# Frequency shift of an oscillating force-microscope cantilever under van der Waals attraction

## System, conventions and result

A silicon tip on a cantilever oscillates in vacuum above a silicon surface. The coordinate $z>0$ is the gap between the tip apex and the surface, and forces that point away from the surface are positive. The tip and its lever are treated as one mass $m$ on a linear spring of stiffness $k$. The drive is taken to cancel the damping force at every instant, so the equation of motion contains the spring force and the surface force:

$$
m\ddot z=-k(z-z_0)+F(z),\qquad F(z)=-\frac{C}{z^2},\qquad C=\frac{HR}{6}.
\tag{1}
$$

Here $z_0$ is the gap at which the spring is relaxed, $H>0$ is the Hamaker constant and $R$ is the tip radius. Without the surface force the angular frequency is $\omega_0=\sqrt{k/m}$ and the frequency is $f_0=\omega_0/2\pi$.

The oscillation runs between the closest approach $d$ and the largest gap $b$. The amplitude $A$ is half the distance between the turning points. Three abbreviations are used:

$$
D=d+A,\qquad b=D+A,\qquad S=\sqrt{D^2-A^2}=\sqrt{db} .
\tag{2}
$$

With $\Delta f=f-f_0$, the result to first order in the surface force, at fixed $d$ and $A$, is

$$
\boxed{\;\frac{\Delta f}{f_0}=-\frac{HR}{6k\,(db)^{3/2}}\;}
\tag{3}
$$

The ratio $A/d$ is not restricted. The first derivation expands the trajectory and removes a resonant forcing term. The second one obtains the period from energy conservation and expands it afterwards.

## First derivation: periodic perturbation of the trajectory

### Expansion at fixed turning points

Replace $F$ by $\lambda F$, where $\lambda$ counts orders and is finally set to 1. With the phase $\theta=\omega t$ and primes for derivatives with respect to $\theta$, equation (1) becomes

$$
m\omega^2z''=-k(z-z_0)+\lambda F(z).
\tag{4}
$$

The motion has period $2\pi$ in $\theta$. Put $\theta=0$ at the largest gap. The force depends on position alone, so the motion is symmetric under time reversal about this turning point, and $z(\theta)$ is even. Expand

$$
\begin{aligned}
z(\theta)&=D+A\cos\theta+\lambda u(\theta)+O(\lambda^2),\\
\omega^2&=\omega_0^2+\lambda\nu+O(\lambda^2),\\
z_0&=D+\lambda\zeta+O(\lambda^2).
\end{aligned}
\tag{5}
$$

The turning points lie at $\theta=0$ and $\theta=\pi$. Since $d$ and $A$ are held fixed, the correction must satisfy

$$
u(0)=u(\pi)=0.
\tag{6}
$$

The relaxed position $z_0$ has to shift with $\lambda$ for this to be possible, which is the reason for the term $\zeta$.

At order zero, (4) reads $-m\omega_0^2A\cos\theta=-kA\cos\theta$, which holds because $m\omega_0^2=k$. At order one it gives

$$
k(u''+u)=m\nu A\cos\theta+k\zeta+F(D+A\cos\theta).
\tag{7}
$$

### Condition for a periodic correction

Multiply (7) by $\cos\theta$ and integrate over one period. Two integrations by parts move the derivatives from $u$ to $\cos\theta$, and the boundary terms cancel because $u$ is periodic:

$$
\int_0^{2\pi}(u''+u)\cos\theta\,d\theta
=\int_0^{2\pi}u\,(-\cos\theta+\cos\theta)\,d\theta=0 .
\tag{8}
$$

The constant $k\zeta$ also integrates to zero against $\cos\theta$. What remains is

$$
\pi m\nu A+\int_0^{2\pi}F(D+A\cos\theta)\cos\theta\,d\theta=0.
\tag{9}
$$

From (5), the first-order relative frequency shift is $\nu/(2\omega_0^2)$. With $m\omega_0^2=k$,

$$
\frac{\Delta f}{f_0}
=-\frac{1}{2\pi kA}\int_0^{2\pi}F(D+A\cos\theta)\cos\theta\,d\theta .
\tag{10}
$$

Equation (10) holds for any smooth force $F(z)$ on the interval $d\le z\le b$. Its sign can be read from a force that is linear on the orbit, $F=F_D+F'(z-D)$. The integral is then $\pi AF'$, and the shift is $-F'/(2k)$. An attraction that strengthens towards the surface has $F'>0$ and lowers the frequency.

### The van der Waals integral

For $F=-C/z^2$, the required integral follows from

$$
J(D,A)=\int_0^{2\pi}\frac{d\theta}{D+A\cos\theta},\qquad D>A>0.
\tag{11}
$$

Set $\xi=e^{i\theta}$, so that $d\theta=d\xi/(i\xi)$ and $\cos\theta=(\xi+\xi^{-1})/2$. The integral runs counterclockwise around the unit circle:

$$
J=\frac1i\oint\frac{d\xi}{A\xi^2/2+D\xi+A/2}.
\tag{12}
$$

The poles are $\xi_\pm=(-D\pm S)/A$. Their product is 1, and $|\xi_+|<|\xi_-|$, so $\xi_+$ alone lies inside the circle. The residue there is $1/(A\xi_++D)=1/S$. Hence

$$
J=\frac1i\,\frac{2\pi i}{S}=\frac{2\pi}{\sqrt{D^2-A^2}} .
\tag{13}
$$

Differentiate (11) and (13) with respect to $A$ at fixed $D$:

$$
-\int_0^{2\pi}\frac{\cos\theta\,d\theta}{(D+A\cos\theta)^2}
=\frac{2\pi A}{(D^2-A^2)^{3/2}} .
\tag{14}
$$

Insert $F=-C/z^2$ in (10) and use (14):

$$
\frac{\Delta f}{f_0}
=\frac{C}{2\pi kA}\int_0^{2\pi}\frac{\cos\theta\,d\theta}{(D+A\cos\theta)^2}
=\frac{C}{2\pi kA}\left(-\frac{2\pi A}{S^3}\right)
=-\frac{C}{kS^3}.
\tag{15}
$$

With $C$ from (1) and $S$ from (2), this is (3).

### The turning points can be kept fixed

Once (9) is satisfied, the right side of (7) has no $\cos\theta$ component. It is also even, so it has no $\sin\theta$ component. An even periodic solution $u$ therefore exists, up to a term $c\cos\theta$. The two constants $\zeta$ and $c$ are fixed by the two conditions (6).

To find $\zeta$, multiply (7) by $\sin\theta$ and integrate from $0$ to $\pi$. The left side gives

$$
k\int_0^\pi(u''+u)\sin\theta\,d\theta
=k\,[u'\sin\theta-u\cos\theta]_0^\pi
=k\,[u(\pi)+u(0)]=0 .
\tag{16}
$$

On the right, the product $\sin\theta\cos\theta$ integrates to zero, and

$$
0=2k\zeta-C\int_0^\pi\frac{\sin\theta\,d\theta}{(D+A\cos\theta)^2}
=2k\zeta-\frac{C}{A}\left(\frac1d-\frac1b\right)
=2k\zeta-\frac{2}{db}\,C.
\tag{17}
$$

Thus

$$
\zeta=\frac{C}{k\,d\,b} .
\tag{18}
$$

The relaxed position lies farther from the surface than the midpoint $D$ of the motion. The second derivation yields the same offset by a different path.

## Second derivation: the period from energy conservation

### Factorised kinetic energy

The force $-C/z^2$ has the potential energy $-C/z$. With the conserved energy $E$,

$$
\frac m2\dot z^2=E-\frac k2(z-z_0)^2+\frac Cz=\frac{P(z)}{z},
\tag{19}
$$

where $P$ is the cubic polynomial

$$
P(z)=-\frac k2z^3+kz_0z^2+\left(E-\frac k2z_0^2\right)z+C .
\tag{20}
$$

The velocity vanishes at $z=d$ and $z=b$, so these are two roots of $P$. Call the third root $s$. The leading coefficient is $-k/2$, and therefore

$$
P(z)=\frac k2(z-d)(b-z)(z-s).
\tag{21}
$$

The constant term of (21) is $kdbs/2$. It must equal $C$, which gives

$$
s=\frac{2}{db}\,\frac{C}{k}=\frac{HR}{3k\,d\,b} .
\tag{22}
$$

Comparison of the quadratic terms gives $z_0=(d+b+s)/2=D+s/2$. The offset $s/2$ equals $\zeta$ in (18).

Motion between $d$ and $b$ requires $P(z)>0$ for every $z$ between them, hence $s\le d$. At $s=d$ the polynomial has a double root, and the time needed to reach $d$ diverges. A periodic oscillation with these turning points therefore exists if and only if $s<d$, or

$$
k\,d^2\,b>\frac{HR}{3}.
\tag{23}
$$

### The period as an angular average

Divide (21) by $z$ and insert it in (19):

$$
\dot z^2=\omega_0^2\,(z-d)(b-z)\left(1-\frac sz\right).
\tag{24}
$$

The period $T$ is twice the travel time from $d$ to $b$. Parametrise the gap geometrically by $z=D+A\cos\theta$ with $0\le\theta\le\pi$. This angle is a variable of integration and is not assumed to grow uniformly in time. Then $(z-d)(b-z)=A^2\sin^2\theta$ and $|dz|=A\sin\theta\,|d\theta|$, so the factors $A\sin\theta$ cancel. With $T_0=2\pi/\omega_0$,

$$
\frac{T}{T_0}=\frac1\pi\int_0^\pi
\left(1-\frac{s}{D+A\cos\theta}\right)^{-1/2}d\theta .
\tag{25}
$$

No expansion in the surface force has been made up to this point.

### First-order shift

For $s<d$, the ratio $s/z$ stays below 1 on the whole orbit. The binomial series starts with $(1-s/z)^{-1/2}=1+s/(2z)+\dots$, and (25) becomes

$$
\frac{T}{T_0}=1+\frac{s}{2\pi}\int_0^\pi\frac{d\theta}{D+A\cos\theta}+O(s^2).
\tag{26}
$$

Let $\tau=\tan(\theta/2)$. Then $d\tau=(1+\tau^2)d\theta/2$ and $\cos\theta=(1-\tau^2)/(1+\tau^2)$, so

$$
\int_0^\pi\frac{d\theta}{D+A\cos\theta}
=\int_{-\infty}^{\infty}\frac{d\tau}{b+d\,\tau^2}
=\frac{\pi}{\sqrt{d\,b}} .
\tag{27}
$$

Define the positive number

$$
p=\frac{s}{2\sqrt{db}}=\frac{C}{k(db)^{3/2}} .
\tag{28}
$$

Equation (26) states that $T/T_0=1+p+O(s^2)$. Since $f/f_0=T_0/T$, the first-order shift is $\Delta f/f_0=-p$. With $C$ from (1), this is again (3).

### Second-order term and a bound for every $A/d$

The next term of the binomial series is $3s^2/(8z^2)$. Equation (27) gives the angular average of $1/z$ as $(D^2-A^2)^{-1/2}$. Its negative derivative with respect to $D$ is the average of $1/z^2$, namely $D/S^3$. Inversion of $T/T_0$ and use of $p=(s/2)/S$ give

$$
\frac{\Delta f}{f_0}=-p-p^2\left(\frac{3}{2}\,\frac{D}{S}-1\right)+O(s^3).
\tag{29}
$$

Because $D\ge S$, the bracket is positive. The second-order term lowers the frequency further.

A bound without a truncated series follows from the mean value theorem. Let $g=s/d<1$. For $0<x\le g$,

$$
1+\frac x2\le(1-x)^{-1/2}\le1+\frac{x}{2(1-g)^{3/2}} .
\tag{30}
$$

Set $x=s/z$ and average over $\theta$:

$$
1+p\le\frac{T}{T_0}\le1+\frac{p}{(1-g)^{3/2}} .
\tag{31}
$$

Since $|\Delta f|/f_0=1-T_0/T$, it follows that

$$
\frac{1}{1+p}\le\frac{|\Delta f|}{p f_0}\le\frac{1}{(1-g)^{3/2}},
\qquad p=\frac g2\sqrt{\frac{d}{b}}\le\frac g2 .
\tag{32}
$$

For $g\to0$, both bounds tend to 1, uniformly in $A/d$. The small parameter of the perturbation theory is thus $g$, and no condition on $A/d$ is needed beside it.

### Limits in the amplitude

For $A/d\to0$, (3) tends to

$$
\frac{\Delta f}{f_0}\to-\frac{HR}{6kd^3}=-\frac{F'(d)}{2k},
\tag{33}
$$

because $F'(z)=HR/(3z^3)$. For $A/d\to\infty$, the term $d/A$ in $b=(2+d/A)A$ tends to zero, and

$$
\frac{\Delta f}{f_0}\simeq-\frac{HR}{6k\,(2dA)^{3/2}} .
\tag{34}
$$

At fixed amplitude, the shift varies as $d^{-3}$ in the first limit and as $d^{-3/2}$ in the second. The gradient expression (33), evaluated at the closest approach, exceeds (3) in magnitude by the factor $(b/d)^{3/2}$.

The plot below shows the magnitude of the shift (3) against $A/d$ at fixed $d$, $k$, $H$ and $R$, divided by its small-amplitude value from (33), together with the limits (33) and (34). The two limits cross at $A/d=1/2$, where (3) has fallen to 0.354 of the small-amplitude value. The full curve lies below both limits and approaches one of them on either side of the crossing.

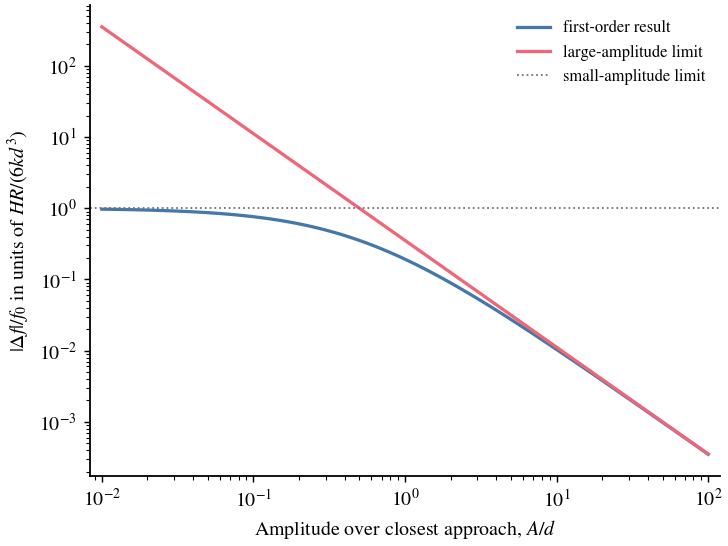

## What each route assumes

**Both routes** assume a single linear oscillator, a surface force that depends on the instantaneous gap alone, and a drive that cancels the damping at every instant. Both assume $F=-HR/(6z^2)$ from $d$ to $b$. Both hold $d$ and $A$ fixed when the shift is defined, so the relaxed position follows from them through $z_0=D+s/2$.

**The trajectory route** assumes that the periodic orbit and its frequency have an expansion in the strength of the surface force. It needs a smooth force on the orbit, but no specific force law before (11). Equation (10) can therefore be applied to another force by replacing the integrand. The first-order calculation does not supply a bound on its own error.

**The energy route** assumes a potential energy, and its factorisation (21) uses the specific form $-C/z$. It does not assume a nearly sinusoidal motion. Condition (23) suffices for the period (25), and smallness of $g$ enters when the period is expanded. In return, the route supplies the second-order term (29) and the bound (32).

The two routes also use different integrals. The first projects the force on $\cos\theta$ over a full cycle. The second averages the reciprocal gap over the geometric angle. Their agreement tests the factor and the sign in (3).

## A model silicon tip over silicon

### Stiffness of the lever

Take a slender rectangular silicon beam with its axis along a cube edge of the crystal, clamped at one end and loaded at the other. Its length is $\ell=$ 125 µm, its width $w=$ 30 µm and its thickness $h=$ 4 µm. Under uniaxial stress along this axis the lateral stresses vanish, which gives the lateral strain $\varepsilon_2=-C_{12}\varepsilon_1/(C_{11}+C_{12})$. Young's modulus along the axis is then

$$
Y=C_{11}+C_{12}\frac{2\varepsilon_2}{\varepsilon_1}
=C_{11}-2\,\frac{C_{12}^2}{C_{11}+C_{12}} .
\tag{35}
$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated) give $Y=$ 130 GPa. Euler–Bernoulli theory gives the end stiffness $k=3YI/\ell^3$ with the second moment of the cross-section $I=w\int_{-h/2}^{h/2}y^2\,dy$, hence

$$
k=\frac{Ywh^3}{4\ell^3},
\tag{36}
$$

which is 32.0 N/m. The model oscillator is assigned this static stiffness.

### Shift at three closest approaches

The model uses an assumed Hamaker constant $H=$ 2 × 10⁻¹⁹ J, an assumed tip radius $R=$ 30 nm and an assumed unperturbed frequency $f_0=$ 300 kHz. The amplitude is $A=$ 10 nm. The table compares the first-order shift (3) with the shift from a numerical integration of the period (25).

| $d$ (nm) | $g=s/d$ | $\Delta f$ from (3) (Hz) | $\Delta f$ from (25) (Hz) |
|---:|---:|---:|---:|
| 1 | 0.00298 | −97.557 | −97.639 |
| 2 | 7.11 × 10⁻⁴ | −32.167 | −32.173 |
| 4 | 1.63 × 10⁻⁴ | −9.9811 | −9.9815 |

Condition (23) is met in all three rows, since $g<1$. The period (25) gives the larger magnitude in each row, in accordance with the sign of the second-order term in (29). At $d=$ 1 nm, the bound (32) places the ratio of the full shift to the first-order shift between 0.99967 and 1.0045. At the same gap, the gradient expression (33) would overstate the first-order shift by the factor 96.2.

### Effect of the finite sphere

The force law in (1) is the limit $z/R\to0$ of the attraction between a sphere and a half-space. Pairwise summation of an attraction whose energy falls as the inverse sixth power of distance gives a force $-H/(2\pi r^4)$ per unit volume of the sphere at height $r$ above the half-space. Sphere slices at height $r=z+x$ have the area $\pi x(2R-x)$, so

$$
F_{\rm sph}(z)=-\frac H2\int_0^{2R}\frac{x(2R-x)}{(z+x)^4}\,dx
=-\frac{2HR^3}{3z^2(z+2R)^2}
=-\frac{HR}{6z^2}\left(1+\frac{z}{2R}\right)^{-2}.
\tag{37}
$$

Equation (10) applies to this force as well. For the model tip at $d=$ 1 nm and $A=$ 10 nm, its first-order shift is 0.956 times the value from (3). This factor measures the effect of replacing the complete sphere by its small-gap force law in the model.